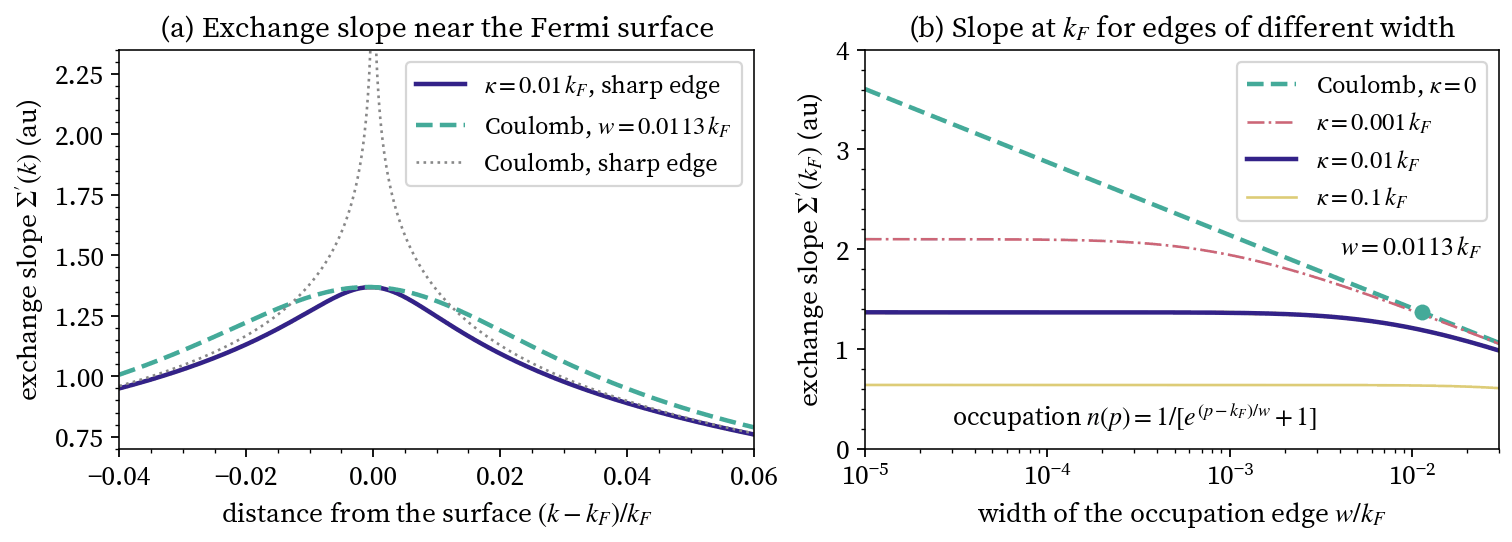

**1. A Hartree–Fock program for the uniform, unpolarized electron gas returns a finite exchange slope $\Sigma'=d\Sigma/dk$ at the Fermi wavevector $k_F$. Either its interaction is screened, $e^{-\kappa r}/r$, or it is bare Coulomb and the occupation edge has been smeared over a width $w$. At which second wavevector should the slope be computed to decide?**

The value at $k_F$ can't decide: in panel (a) the solid and dashed curves meet there, because $w$ was chosen to make them meet. Far out they approach each other again. The vertical gap between them is widest near $|k-k_F|=0.02\,k_F$, where it is about 0.1 au on either side.

This sets the accuracy needed. Take the exchange energies at two points $0.01\,k_F$ apart, centred on that position. The two explanations then differ in the energy difference by about $0.1\times0.01\,k_F=0.001\,k_F$ hartree, with $k_F$ in bohr⁻¹. Errors should be several times smaller.

Both $\kappa$ and $w$ are set by hand here. Thomas–Fermi screening at metallic densities gives $\kappa$ comparable to $k_F$, so this is a test of a model or a program, not of a metal.

**2. Can the decision be reduced to a sign, with no fitted curve to compare against?**

Yes, if only one of the two causes is at work. Use the dotted curve, bare Coulomb with a sharp edge, as the reference, and go outward past the points where the dashed curve crosses it.

Smearing the occupation averages the sharp-edge result over many edge positions. Each flank of the dotted peak is convex, so once the peak itself lies well outside the averaging window, the average exceeds the local value. Screening instead removes part of the interaction. The removed part, like the Coulomb force itself, contributes a positive slope at every $k>0$, so the remainder must lie below the reference.

With $\delta=(k-k_F)/k_F$, the leading departure from the dotted curve, for $w/k_F,\ \kappa/k_F\ll|\delta|\ll1$, is

$$\Delta\Sigma'\approx\frac{1}{\pi\,\delta^2k_F^2}\left(\frac{\pi^2w^2}{6}-\frac{\kappa^2}{2}\right).$$

The formula also shows how the test can fail. If both causes are present with $\kappa=\pi w/\sqrt3\approx1.8\,w$, their leading effects in the wings cancel, and the program would seem to have neither.

**3. Which calculation still works when both causes may be present?**

Change $w$ at fixed $\kappa$ and fixed $k_F$, and follow the slope at $k_F$. Small momentum transfers $q$ contribute $dq/(\pi q)$ until something cuts them off. For bare Coulomb only the edge width does so, and each tenfold sharpening therefore adds $(\ln10)/\pi=0.73$ au. Screening supplies a second cutoff that sharpening can't move.

In panel (b), start at the teal marker's width and go one decade to the left. The dashed line gives the pure smearing prediction. Now read the dark blue line at the same two widths: its rise is only about a quarter as large. A program with $\kappa=0.01\,k_F$ whose edge was already much sharper than $\kappa$ would show almost no rise at all. One repeated calculation thus separates smearing alone, a mixture, and screening alone.

Two controls are needed:

- The momentum mesh near the surface must resolve the new $w$, or the mesh itself will act as a cutoff.
- The width must be set in momentum. If the program smears in energy, the momentum width is roughly the energy width divided by the velocity. The velocity changes as the edge sharpens, so $w$ should be taken from the occupations themselves.

**4. Suppose the slope climbs along the dashed line at every width tried. How small a $\kappa$ has been excluded, and how should the scan be planned?**

The salmon curve shows why a climb alone doesn't prove $\kappa=0$: at the right of panel (b) it is almost indistinguishable from bare Coulomb. What counts is the width at which a screened curve falls below the dashed line by more than the error.

Take 0.1 au as the smallest detectable shortfall. The salmon curve reaches it near $w=2\times10^{-3}k_F$, and the dark blue curve near $w=2\times10^{-2}k_F$. A tenfold change in $\kappa$ moves the departure by one decade, as expected when both cutoffs are far below $k_F$ and only their ratio matters. The working rule is

$$\kappa_{\rm excluded}\gtrsim w_{\min}/2,$$

where $w_{\min}$ is the sharpest edge reached. To exclude $\kappa=10^{-4}k_F$, the scan must go down to about $w=2\times10^{-4}k_F$.

If the slope levels off instead, the plateau measures the screening:

$$\kappa\approx2k_F\,e^{-1-\pi\Sigma'(k_F)},$$

with $\Sigma'$ in au. Try it with the height of the salmon plateau; the result should match its label. A reading error of 0.05 au changes $\kappa$ by about 17%.

This conversion assumes the Yukawa form. An interaction $\operatorname{erfc}(\omega r)/r$, cut off at long range by a parameter $\omega$, also gives a plateau, but with a different constant in the exponent. The scan in $w$ therefore separates a modified interaction from a smeared edge; identifying the form of the interaction takes the slope's dependence on $k$ as well, computed with the sharpest edge.